# Optimum thickness ratio of an absorber–spacer pair

**Student:** A stack of two alternating materials reflects through the first Fourier harmonic of its profile, and that harmonic is largest when the two layers are equally thick. Why should the best mirror have unequal layers?

**Lecturer:** Because the thickness ratio also sets the mean absorption. We will show that the peak reflectance of a deep stack is governed by the quotient of mean absorption and harmonic amplitude, and then minimise that quotient. There are five premises.

1. A plane wave of vacuum wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$ arrives from vacuum at normal incidence, along $z$, with time factor $e^{-i\omega t}$. The materials are linear, isotropic and nonmagnetic, with index $n=1-\delta+i\beta$, so that $\beta>0$ means absorption.
2. The stack fills $z>0$, has flat, sharp interfaces and is periodic with period $d$. Each period holds a thickness $\Gamma d$ of the absorber A and a thickness $(1-\Gamma)d$ of the spacer B, with $0<\Gamma<1$. The field stays bounded as $z\to\infty$.
3. Both materials absorb, and A absorbs more strongly: $\beta_A>\beta_B>0$. The decrements $\delta_A$ and $\delta_B$ may have either sign.
4. The four optical constants and the detuning from the first Bragg order, $\eta=1-\lambda/(2d)$, are small in magnitude compared with one. We keep the leading order in these quantities, at fixed ratios between them.
5. The wavelength is fixed, and for each $\Gamma$ the period is tuned to give the greatest first-order reflectance. That value is the peak reflectance $R_p(\Gamma)$.

For the contrasts and the means we write

$$\Delta\delta=\delta_A-\delta_B,\qquad \Delta\beta=\beta_A-\beta_B,\qquad \bar\delta=\delta_B+\Gamma\Delta\delta,\qquad \bar\beta=\beta_B+\Gamma\Delta\beta .$$

## From the wave equation to two coupled waves

**Lecturer:** At normal incidence Maxwell's equations reduce, for either transverse component $E$ of the electric field, to

$$E''+k^2[1+\chi(z)]E=0,\qquad \chi=n^2-1\simeq-2\delta+2i\beta . \tag{1}$$

Primes denote derivatives with respect to $z$, and $E$ and $E'$ are continuous at each interface. Let the surface $z=0$ pass through the middle of an A layer, and define $\chi_m$ as the mean of $\chi e^{-2\pi imz/d}$ over one period. Continued periodically, the profile on $|z|<d/2$ is the constant $\chi_B$ plus a step of height $\chi_A-\chi_B$ on $|z|<\Gamma d/2$. The constant contributes nothing to $\chi_{\pm1}$, so

$$\chi_0=2(-\bar\delta+i\bar\beta),\qquad \chi_{\pm1}=\frac{\chi_A-\chi_B}{d}\int_{-\Gamma d/2}^{\Gamma d/2}e^{\mp2\pi iz/d}\,dz=2(-\Delta\delta+i\Delta\beta)\,S, \tag{2}$$

where

$$S=\frac{\sin\pi\Gamma}{\pi}.$$

**Student:** That is my argument: $S$ is greatest at $\Gamma=1/2$. But a square profile has higher harmonics too. What entitles you to stop at the first?

**Lecturer:** Premise 4 does, as a change of variables shows. Put $q=\pi/d=k(1-\eta)$ and replace $E$ and $E'$ by two amplitudes $u(z)$ and $v(z)$, defined by

$$E=ue^{iqz}+ve^{-iqz},\qquad E'=iq\left(ue^{iqz}-ve^{-iqz}\right). \tag{3}$$

The second definition agrees with the derivative of the first if $u'e^{iqz}+v'e^{-iqz}=0$. Differentiating the second and inserting it in (1) gives

$$iq\left(u'e^{iqz}-v'e^{-iqz}\right)=-WE,\qquad W=k^2-q^2+k^2\chi(z).$$

We solve these two linear equations for $u'$ and $v'$:

$$u'=\frac{iW}{2q}\left(u+ve^{-2iqz}\right),\qquad v'=-\frac{iW}{2q}\left(ue^{2iqz}+v\right). \tag{4}$$

All harmonics are still present. By premise 4, however, $W/q^2$ is of first order in the small quantities, so $u$ and $v$ change by a first-order amount across one period. If we integrate (4) over a period while holding $u$ and $v$ fixed on the right, the error is of second order. To leading order we may therefore replace each coefficient by its mean over a period. Since $2q=2\pi/d$, the means of $W$ and of $We^{\mp2iqz}$ are $k^2-q^2+k^2\chi_0$ and $k^2\chi_{\pm1}$, and the higher harmonics drop out.

To leading order $(k^2-q^2)/(2q)=k\eta$ and $k^2/(2q)=k/2$. With (2), the averaged equations become

$$u'=ik(au+cv),\qquad v'=-ik(cu+av), \tag{5}$$

where

$$a=x+i\bar\beta,\qquad x=\eta-\bar\delta,\qquad c=c_r+ic_i,\qquad c_r=-\Delta\delta\,S,\qquad c_i=\Delta\beta\,S. \tag{6}$$

The period enters $a$ and $c$ through the real number $x$ alone, so tuning the period means choosing $x$.

**Student:** You cut the top absorber layer in half for convenience, and you have not matched the field to the vacuum. Could either change the answer?

**Lecturer:** Neither does at this order. In the vacuum write $E=e^{ikz}+\rho e^{-ikz}$. Continuity of $E$ and $E'$ at $z=0$ gives $1+\rho=u+v$ and $1-\rho=(1-\eta)(u-v)$. To leading order, then, $\rho=v(0)/u(0)$, and the reflectance is $R=|\rho|^2$.

Shifting the layer pattern by $z_0$ multiplies $\chi_{\pm1}$ by $e^{\mp2iqz_0}$. Using $ve^{-2iqz_0}$ in place of $v$ then restores (5), so the shift changes the phase of $\rho$ and leaves $R$ as it was.

## The reflection amplitude

**Lecturer:** The coefficients in (5) are constant, so we seek modes in which $u$ and $v$ are both proportional to $e^{ik\mu z}$, with a constant ratio $r=v/u$. Substitution gives

$$\mu=a+cr,\qquad \mu r=-c-ar .$$

Here $c\neq0$, because $\Delta\beta>0$ and $S>0$. Eliminating first $r$ and then $\mu$, we find

$$\mu^2=a^2-c^2,\qquad r=\frac{\mu-a}{c},\qquad r+\frac1r=-\frac{2a}{c}. \tag{7}$$

**Student:** The last equation has two roots, and their product is one. Unless both lie on the unit circle, one of them gives a reflectance above one. How do you exclude it without assuming the answer?

**Lecturer:** By the energy balance. The time-averaged Poynting flux is proportional to $\operatorname{Im}(E^*E')$, which by (3) equals $q(|u|^2-|v|^2)$. From (5),

$$\frac{d}{dz}\left(|u|^2-|v|^2\right)=-2k\left[\bar\beta\left(|u|^2+|v|^2\right)+2c_i\operatorname{Re}(u^*v)\right]. \tag{8}$$

Since $2|\operatorname{Re}(u^*v)|\le|u|^2+|v|^2$, the bracket is at least $(\bar\beta-c_i)(|u|^2+|v|^2)$. Moreover $\sin\pi\Gamma<\pi\Gamma$ gives $S<\Gamma$, and so

$$\bar\beta-c_i=\beta_B+\Delta\beta\,(\Gamma-S)>0. \tag{9}$$

The flux therefore decreases with depth. For a single mode the left side of (8) equals $-2k\operatorname{Im}\mu\,(1-|r|^2)|u|^2$, and hence

$$\operatorname{Im}\mu\,\left(1-|r|^2\right)>0 .$$

Neither factor can vanish. Of the two modes $\pm\mu$, one has $\operatorname{Im}\mu<0$ and grows without bound, which premise 2 forbids. The other has $\operatorname{Im}\mu>0$ and consequently $|r|<1$. That mode is the field in the stack, so $\rho=r$ and $R=|r|^2$. Its intensity $|u|^2$ falls by a factor $e$ over the depth

$$L=\frac{1}{2k\operatorname{Im}\mu}. \tag{10}$$

## The peak with respect to the period

**Student:** Then the peak is at $x=0$. That condition reads $\lambda=2d(1-\bar\delta)$, which is Bragg's law corrected for refraction.

**Lecturer:** The coupling $c$ is complex, so we have to find the position of the peak by maximising. Write

$$r=-e^{-s+i\varphi},\qquad s>0,\qquad R=e^{-2s},$$

so that the greatest reflectance corresponds to the least $s$. The last equation of (7) becomes $a=c\cosh(s-i\varphi)$. With $\cosh(s-i\varphi)=\cosh s\cos\varphi-i\sinh s\sin\varphi$, its real and imaginary parts are

$$x=c_r\cosh s\cos\varphi+c_i\sinh s\sin\varphi, \tag{11}$$

$$\bar\beta=c_i\cosh s\cos\varphi-c_r\sinh s\sin\varphi. \tag{12}$$

Because $x$ is at our disposal, (11) imposes no restriction: it tells us which period belongs to a given pair $(s,\varphi)$. What remains is to find the least $s$ for which (12) has a solution $\varphi$.

The right side of (12) is the scalar product of the vector $(c_i\cosh s,\,-c_r\sinh s)$ with the unit vector $(\cos\varphi,\,\sin\varphi)$. The Cauchy–Schwarz inequality gives

$$\bar\beta^2\le c_i^2\cosh^2s+c_r^2\sinh^2s=c_i^2+|c|^2\sinh^2s .$$

Thus $s\ge s_p$, where

$$\sinh^2s_p=\frac{\bar\beta^2-c_i^2}{|c|^2}, \tag{13}$$

and the numerator is positive by (9).

**Student:** That is a bound. You still owe me a period at which it is reached, and that period has to respect premise 4.

**Lecturer:** Take $s=s_p$ and make the two vectors parallel:

$$\cos\varphi=\frac{c_i\cosh s_p}{\bar\beta},\qquad \sin\varphi=-\frac{c_r\sinh s_p}{\bar\beta}.$$

By (13) the squares add to one, so this angle exists, and it satisfies (12). Inserting it in (11) and using $\cosh^2s_p-\sinh^2s_p=1$ gives

$$x_p=\frac{c_rc_i}{\bar\beta}=-\frac{\Delta\delta\,\Delta\beta\,S^2}{\bar\beta},\qquad d=\frac{\lambda}{2\,(1-\bar\delta-x_p)}. \tag{14}$$

Since $c_i<\bar\beta$, we have $|x_p|\le|c_r|$, so the detuning $\eta=\bar\delta+x_p$ is as small as premise 4 requires. Equation (14) also shows that the peak is displaced from your $x=0$ whenever $\Delta\delta\neq0$.

Now define the quotient of mean absorption and harmonic amplitude,

$$h(\Gamma)=\frac{\bar\beta}{S}=\frac{\pi(\beta_B+\Gamma\Delta\beta)}{\sin\pi\Gamma}. \tag{15}$$

Dividing the numerator and denominator of (13) by $S^2$ gives $\sinh^2s_p=(h^2-\Delta\beta^2)/(\Delta\delta^2+\Delta\beta^2)$, where $\Delta\beta^2$ means $(\Delta\beta)^2$ and likewise for $\Delta\delta$. Put $w=\tanh s_p$. The identities $e^{-2s}=(1-\tanh s)/(1+\tanh s)$ and $\tanh^2s=\sinh^2s/(1+\sinh^2s)$ then yield

$$R_p=\frac{1-w}{1+w},\qquad w^2=\frac{h^2-\Delta\beta^2}{h^2+\Delta\delta^2}=1-\frac{\Delta\delta^2+\Delta\beta^2}{h^2+\Delta\delta^2}. \tag{16}$$

The fraction $\Gamma$ enters (16) through $h$ alone. The last form shows that $w$ rises with $h$, and $R_p$ falls as $w$ rises. The best mirror is therefore the one with the least $h$.

## The optimum fraction

**Lecturer:** Introduce the positive number

$$b=\frac{\beta_B}{\beta_A-\beta_B},$$

so that $h=\pi\Delta\beta\,(\Gamma+b)/\sin\pi\Gamma$. Differentiation gives

$$\frac{dh}{d\Gamma}=\frac{\pi\Delta\beta\;g(\Gamma)}{\sin^2\pi\Gamma},\qquad g(\Gamma)=\sin\pi\Gamma-\pi(\Gamma+b)\cos\pi\Gamma. \tag{17}$$

**Student:** A zero of $g$ might be a maximum of $h$, or one of several minima. And I see nothing yet that keeps it below one half.

**Lecturer:** All three objections are settled by the slope of $g$ and two of its values:

$$\frac{dg}{d\Gamma}=\pi^2(\Gamma+b)\sin\pi\Gamma>0\quad(0<\Gamma<1),\qquad g(0)=-\pi b<0,\qquad g(1/2)=1>0 .$$

The function $g$ increases strictly across the whole interval and changes sign between $0$ and $1/2$. It thus has a single zero $\Gamma_*$, which lies between those values. By (17), $h$ falls before that zero and rises after it, so $\Gamma_*$ is the global minimum of $h$ and the global maximum of $R_p$. Since $\cos\pi\Gamma_*>0$, we may divide $g(\Gamma_*)=0$ by it and obtain

$$\boxed{\;\tan\pi\Gamma_*=\pi\left(\Gamma_*+\frac{\beta_B}{\beta_A-\beta_B}\right),\qquad 0<\Gamma_*<\frac12\;} \tag{18}$$

This also answers your opening question. At $\Gamma=1/2$ the harmonic $S$ is stationary, whereas $\bar\beta$ has the positive slope $\Delta\beta$. Thinning the absorber a little reduces the absorption in first order and the coupling in second order, so the reflectance rises.

**Student:** The decrements have vanished from (18). I find it hard to accept that the contrast in the real part of the index plays no role.

**Lecturer:** It sets the period through (14), and it sets the height of the maximum. Condition (18) says that $\pi(\Gamma_*+b)=\tan\pi\Gamma_*$, so $h(\Gamma_*)=\Delta\beta/\cos\pi\Gamma_*$. Inserting this in (16) gives

$$R_{\max}=\frac{1-w_*}{1+w_*},\qquad w_*=\frac{\sin\pi\Gamma_*}{\sqrt{1+(\Delta\delta/\Delta\beta)^2\cos^2\pi\Gamma_*}}. \tag{19}$$

At given $\beta_A$ and $\beta_B$, a larger $|\Delta\delta|$ lowers $w_*$ and raises $R_{\max}$. It cannot move $\Gamma_*$, because the real and imaginary parts of $c$ carry the same factor $S$, and because premise 5 lets the period compensate for $\bar\delta$. The optimum fraction is fixed by the single ratio $\beta_B/\beta_A$.

**Student:** Then try the edges of premise 3. What if the two materials absorb equally, or the spacer does not absorb at all?

**Lecturer:** With $\theta=\pi\Gamma_*$, condition (18) reads $\tan\theta-\theta=\pi b$. The left side has derivative $\tan^2\theta$ and increases from zero to infinity on $0<\theta<\pi/2$. Hence $\Gamma_*$ rises steadily from $0$ to $1/2$ as $b$ runs from zero to infinity. For $\beta_A=\beta_B>0$ and $\Delta\delta\neq0$, equation (15) gives $h=\pi\beta_B/\sin\pi\Gamma$, whose minimum is at one half. Your equal layers are the optimum for equal absorption.

At the other edge, $\tan\theta-\theta\simeq\theta^3/3$ gives

$$\Gamma_*\simeq\left(\frac{3b}{\pi^2}\right)^{1/3}\qquad(b\to0).$$

As $\beta_B\to0$, the optimum fraction tends to zero, and by (19) $R_{\max}$ tends to one.

**Student:** So the absorber layers disappear and the mirror reflects everything?

**Lecturer:** In that limit $\bar\beta$, $c$ and $x_p$ all tend to zero. By (7) so does $\mu$, and the depth $L$ in (10) diverges. The reflection is built up from ever more periods, which the semi-infinite stack of premise 2 supplies. At $\beta_B=0$ itself, $g$ is positive throughout $0<\Gamma<1$, and no fraction attains the maximum. This is why premise 3 contains two strict inequalities.

## A model Ru/Be mirror

**Student:** How much does the optimum gain over equal layers for Ru/Be at 11.4 nm?

**Lecturer:** Take a model pair with A in the role of ruthenium and B in the role of beryllium. We assume the round values $\delta_A$ = 0.07, $\beta_A$ = 0.008, $\delta_B$ = −0.01 and $\beta_B$ = 0.001. The results belong to this model under premises 1 to 5, and are not data for the two metals.

The assumed constants give $b$ = 0.143, and the root of (18) is $\Gamma_*$ = 0.302. At this fraction $\bar\delta$ = 0.0142 and $x_p$ = -0.0120, so (14) gives a period of 5.712 nm, made of 1.73 nm of absorber and 3.98 nm of spacer. Equation (19) gives $R_{\max}$ = 78.4 %. By (10) the intensity decays over 53.2 nm, or 9.3 periods.

For other fractions, each with its own tuned period, (14) and (16) give:

| $\Gamma$ | $S$ | $\bar\beta$ | $d$ (nm) | $R_p$ (%) |
|---|---|---|---|---|
| 0.1 | 0.098 | 0.00170 | 5.671 | 67.6 |
| 0.2 | 0.187 | 0.00240 | 5.688 | 76.6 |
| 0.302 (optimum) | 0.259 | 0.00312 | 5.712 | 78.4 |
| 0.5 | 0.318 | 0.00450 | 5.801 | 73.7 |
| 0.7 | 0.258 | 0.00590 | 5.936 | 58.5 |

**Student:** And if I keep your fraction but choose the period by my condition $x=0$?

**Lecturer:** The period is then 5.782 nm, and (7) gives a reflectance of 74.3 %, which is below the maximum. With the period tuned by (14), going from equal layers to $\Gamma_*$ gives up 18.6 % of the harmonic amplitude but removes 30.7 % of the mean absorption. The quotient $h$ therefore falls, and the peak reflectance of the model rises from 73.7 % to 78.4 %.

Compare the model mirror, with $\beta_B$ = 0.001, with two whose spacers absorb a quarter as much and four times as much: the plot shows $R_p(\Gamma)$ from (16) for each, at the same $\delta_A$, $\delta_B$ and $\beta_A$ and with the period tuned at every fraction. All three maxima lie below $\Gamma=1/2$, that of the model at $\Gamma_*$ = 0.302. The less the spacer absorbs, the higher the maximum and the further it moves from equal layers toward a thin absorber.

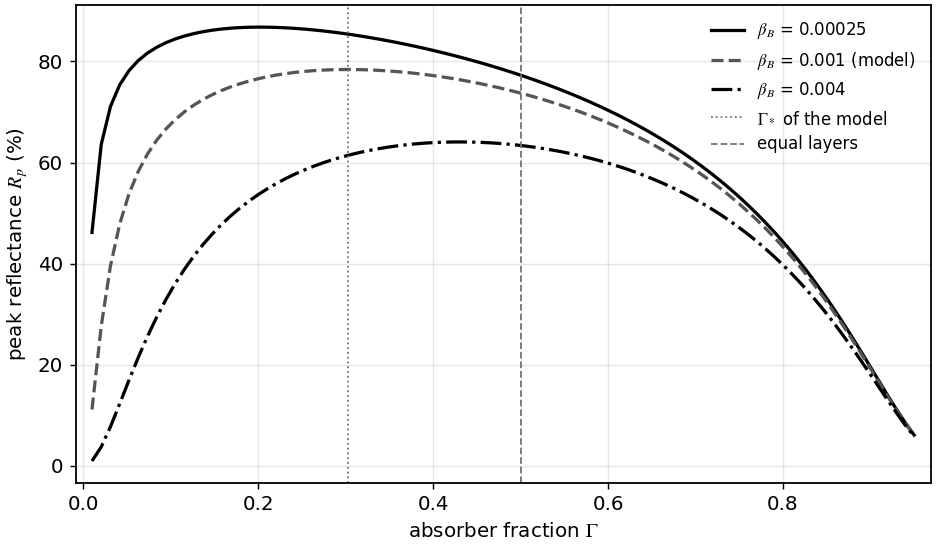

